CLAMPED CIRCULAR PLATE: FUNDAMENTAL FREQUENCY, ONE-TERM ESTIMATE AND LIMITS

1. Premises and conventions

A uniform plate of radius a, thickness h, density ρ and bending stiffness D vibrates axisymmetrically with deflection W(r) cos ωt. Its edge is clamped: W(a) = W′(a) = 0. It may carry a uniform tension N ≥ 0 (force per length) and a point mass m ≥ 0 at the centre. The motion is linear and undamped. Transverse shear strain and rotary inertia are left out of the model.

Write μ = ρh for the areal mass, M = πa²μ for the plate mass, x = r/a, and ω for the angular frequency, with f = ω/(2π). J, Y, I and K are Bessel functions in the usual notation. "Exact" means exact within these premises.

The six quantities ω, a, D, μ, N, m involve three independent dimensions, so three groups remain:

Λ = ωa²√(μ/D),  τ = Na²/D,  β = m/M,  with Λ = Λ(τ, β).

The limits below vary one of τ and β while the other is zero.

2. Results

Bare plate (τ = β = 0). The exact value is Λ₀ = k₀² = 10.216, where k₀ = 3.1962 is the smallest positive root of

J₀(k)I₁(k) + I₀(k)J₁(k) = 0.

Hence ω = (Λ₀/a²)√(D/(ρh)). The trial shape (1 − x²)² gives Λ = √(320/3) = 10.328, which is 1.10 percent higher.

Effective mass, referred to the centre deflection. The trial shape gives M/5. The exact mode gives χM with χ = 0.1828.

One-term estimate with tension and centre mass:

Λ_R² = (320 + 20τ) / [3(1 + 5β)] ≥ Λ².

Tension, β = 0:
• Small τ: Λ² ≈ Λ₀² + gτ, with g = k₀²[I₁(k₀)/I₀(k₀)]² = 6.928.
• Large τ: Λ ≈ j(√τ + 1), with j = 2.405 the first zero of J₀. In dimensional form, ω ≈ (j/a)√(N/μ)[1 + (1/a)√(D/N)].
• Crossover, where the leading asymptotes Λ₀ and j√τ meet: τ× = (Λ₀/j)² = 18.05.
• For every τ > 0: Λ₀² + j²τ ≤ Λ² ≤ Λ₀² + gτ.

Centre mass, τ = 0:
• Small β: Λ² ≈ Λ₀²(1 − β/χ).
• Large β: Λ² ≈ 16/(β + 7/54), or ω² ≈ 16πD/[a²(m + 7M/54)].
• Crossover, where Λ₀² and 16/β meet: β× = 16/Λ₀² = 0.1533.
• For every β > 0: (1 + β/χ)/Λ₀² ≤ 1/Λ² ≤ 1/Λ₀² + β/16.

The one-term frequency exceeds the exact one by at most 7.37 percent over all τ at β = 0, and by at most 15.5 percent over all β at τ = 0.

Values across the crossovers:

Tension, β = 0
τ = 1: exact Λ = 10.55; one-term 10.65; excess 0.92 percent
τ = τ×: exact Λ = 15.06; one-term 15.07; excess 0.017 percent
τ = 1000: exact Λ = 78.76; one-term 82.30; excess 4.5 percent

Centre mass, τ = 0
β = 0.01: exact Λ = 9.945; one-term 10.08; excess 1.4 percent
β = β×: exact Λ = 7.377; one-term 7.771; excess 5.3 percent
β = 10: exact Λ = 1.257; one-term 1.446; excess 15 percent

3. Scaling with thickness and radius

For a homogeneous plate D = Qh³/12, where Q is the in-plane stiffness at zero normal stress. At fixed Q, ρ, N and m, τ scales as a²/h³ and β as 1/(a²h). The leading laws are

bending and plate mass: ω ∝ h/a²
tension and plate mass: ω ∝ 1/(a√h)
bending and centre mass: ω ∝ h^(3/2)/a.

The tension crossover lies at

h× = [12Na²/(Qτ×)]^(1/3) at fixed a,  a× = √(τ×D/N) at fixed h.

Without a centre mass, the one-term ω² at fixed N and a is proportional to 320h² + 20T/h, where T = 12Na²/Q and τ = T/h³. Its derivative, 640h − 20T/h², vanishes at τ = 32. The second derivative is positive, so this is the minimum of the estimated frequency: thicker plates gain from bending and thinner ones from their smaller mass.

4. A multilayer MoS₂ drum

Take 100 layers of 2H-MoS₂ and a radius of 3 µm. The compiled lattice constants are 3.16 Å and 12.294 Å (300 K; listed by arXiv:1605.07067). The 2H cell holds two layers and two formula units. With atomic masses of 95.95 amu for Mo and 32.06 amu for S, this gives h = 61.5 nm and ρ = 5000 kg/m³.

The layers are normal to the c axis, and zero normal stress gives Q = C₁₁ − C₁₃²/C₃₃. The compiled values are C₁₁ = 238 GPa and C₃₃ = 52 GPa (Guerrero 2021). C₁₃ is assumed to be 15 GPa, and the tension is assumed to be 0.1 N/m. The frequencies and crossovers below therefore belong to this model drum.

Its bending stiffness is D = 4.52 × 10⁻¹² J and its mass is M = 8.69 × 10⁻¹⁵ kg. The frequencies are:

bare plate, exact: 21.91 MHz
bare plate, one-term: 22.16 MHz
with the assumed tension, exact: 22.06 MHz

Here τ = 0.199, below τ×, so the drum lies on the plate side. At this radius and tension the crossover thickness is 13.7 nm, or 22.3 layer spacings. The one-term frequency is least at 11.3 nm. At the drum's own thickness the crossover radius is 28.6 µm.

The exact frequency passes through a minimum near the crossover thickness, approaching the tension law for thinner drums and the bare-plate law for thicker ones. The three frequencies are plotted against the number of layers for the model drum without a centre mass, at a fixed radius of 3 µm and a fixed tension of 0.1 N/m.

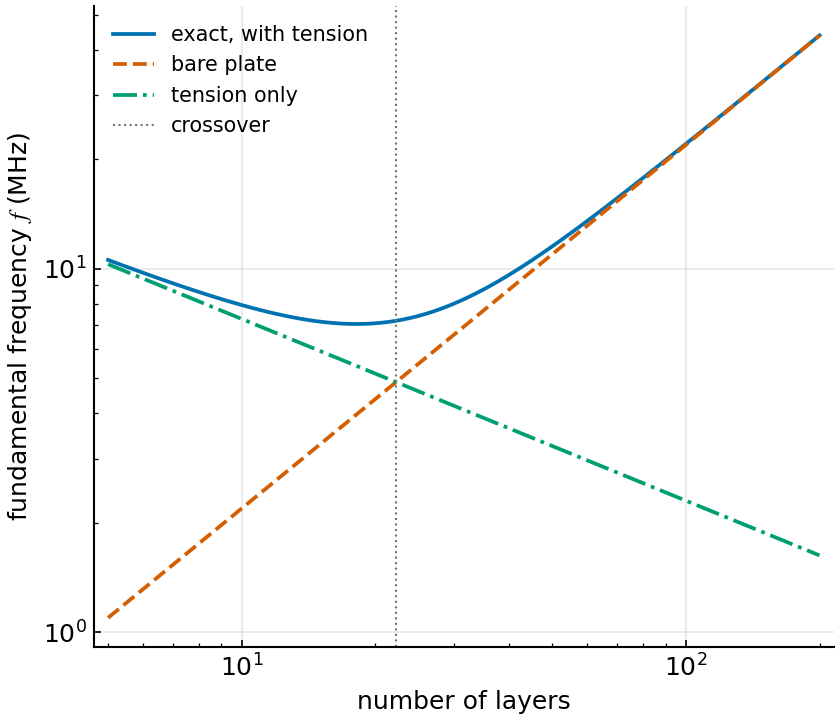

A point mass of 10⁻¹⁶ kg on the centre of the untensioned drum has β = 0.0115. It lowers the exact frequency by 666 kHz. The first-order law, δf = −fβ/(2χ), gives a decrease of 690 kHz. If M/5 replaces χM when a small relative shift is converted to an added mass, the inferred mass is too large by the factor 1/(5χ) = 1.094. The crossover mass is β×M = 1.33 × 10⁻¹⁵ kg.

5. Proofs

(a) Rayleigh quotient and trial shape

The bending energy is (D/2)∫[(∇²W)² − 2(1 − ν)W′W″/r] dA, with ν the in-plane Poisson ratio. The second part integrates to a multiple of W′(a)² − W′(0)² and vanishes. Let primes and ∇² now refer to x, and let all integrals run from 0 to 1. Define

B = ∫(∇²W)² x dx,  S = ∫W′² x dx,  P = ∫W² x dx.

Equating the maximum potential and kinetic energies gives

Λ² = min R,  R = (B + τS)/(P + βW(0)²/2).

The minimum runs over clamped shapes, so any such shape gives an upper bound. For W = (1 − x²)², ∇²W = −8 + 16x², and

B = 32/3,  S = 2/3,  P = 1/10,  W(0) = 1.

These values give Λ_R². The effective mass is 2PM/W(0)² = M/5.

(b) Exact bare mode

The equation ∇⁴W = k⁴W, with Λ = k², has the regular solutions J₀(kx) and I₀(kx). The combination vanishing at x = 1 and equal to 1 at the centre is

W = [I₀(k)J₀(kx) − J₀(k)I₀(kx)]/[I₀(k) − J₀(k)].

Setting W′(1) = 0 gives the frequency equation of section 2. For the mass, omit the argument k₀ and use

∫J₀(k₀x)² x dx = (J₀² + J₁²)/2
∫I₀(k₀x)² x dx = (I₀² − I₁²)/2
∫J₀(k₀x)I₀(k₀x) x dx = (J₀I₁ + I₀J₁)/(2k₀) = 0.

Since I₀J₁ = −J₀I₁, the J₁ and I₁ terms cancel in P. Thus

χ = 2P = 2J₀²I₀²/(I₀ − J₀)².

(c) Tension

The equation ∇⁴W − τ∇²W = Λ²W has regular solutions J₀(px) and I₀(qx), with q² = p² + τ and Λ = pq. The clamped edge requires

pJ₁(p)/J₀(p) + qI₁(q)/I₀(q) = 0.

Small τ. At τ = 0, p = q = k₀ and J₁/J₀ = −I₁/I₀. Put s = I₁(k₀)/I₀(k₀). Differentiating the edge condition and q² − p² = τ gives

(1 + s²)dp + (1 − s²)dq = 0,  dq − dp = dτ/(2k₀).

Hence dp = −(1 − s²)dτ/(4k₀) and dq = (1 + s²)dτ/(4k₀). Then dΛ = k₀(dp + dq) = s²dτ/2, so d(Λ²)/dτ = k₀²s² = g.

Large τ. Now q ≈ √τ and I₁(q)/I₀(q) → 1, so J₀(p) ≈ −pJ₁(p)/√τ. With p = j + δ and J₀(p) ≈ −J₁(j)δ, this gives δ = j/√τ. Therefore Λ = pq ≈ j(√τ + 1).

Bounds. The exact bare mode inserted in R gives Λ² ≤ Λ₀² + gτ, because its S/P is the first-order slope g. For every clamped shape B ≥ Λ₀²P, and S ≥ j²P by the membrane's Rayleigh principle. Their sum gives the lower bound. It follows that

Λ_R²/Λ² ≤ (320/3 + 20τ/3)/(Λ₀² + j²τ) ≤ 20/(3j²).

The last step holds because 20/(3j²) exceeds 320/(3Λ₀²), and a ratio of sums of positive terms cannot exceed the larger termwise ratio.

(d) Centre mass

Small β. The bare mode has W(0) = 1 and P = χ/2, so R = Λ₀²/(1 + β/χ). This is an upper bound on Λ². First-order perturbation of the simple lowest eigenvalue gives the same linear term, −Λ₀²β/χ.

Large β. The shape under a static central force is

Wₛ = 1 − x² + 2x² ln x,  ∇²Wₛ = 4 + 8 ln x,  ∇⁴Wₛ = 16πδ(x),

where δ(x) is the two-dimensional delta function. Here B = 8 and 2P = 7/54. Split any shape as W = W(0)Wₛ + V with V(0) = 0. Integration by parts removes the cross term in the bending energy, so B = 8W(0)² + B[V]. In the reciprocal quotient 1/R, the Wₛ part contributes (β + 7/54)/16. Its coupling to V does not grow with β, while its separation from the V part does; the coupling therefore changes 1/Λ² by a term of order 1/β. This proves the large-β law with its leading correction.

Bounds. The same split gives W(0)² ≤ B/8, while P ≤ B/Λ₀². Hence 1/R ≤ 1/Λ₀² + β/16. Dividing by 1/Λ_R² = 3/320 + 3β/64 gives Λ_R²/Λ² ≤ 4/3, because 4/3 exceeds 320/(3Λ₀²).

Intermediate β. Let G(x) = Y₀(kx) + (2/π)K₀(kx). The logarithms cancel at the centre, G(0) = 0, and (∇⁴ − k⁴)G = −8k²δ(x). The mass adds πβk⁴W(0)δ(x) to the right side of the plate equation. A combination of J₀(kx), I₀(kx) and G(x) then meets both edge conditions when

J₀I₁ + I₀J₁ = (πβk²/8){(I₀ − J₀)[Y₁ + (2/π)K₁] + (I₁ + J₁)[Y₀ + (2/π)K₀]},

with all functions at k. The smallest positive root gives the exact Λ = k² for the centre-mass values above.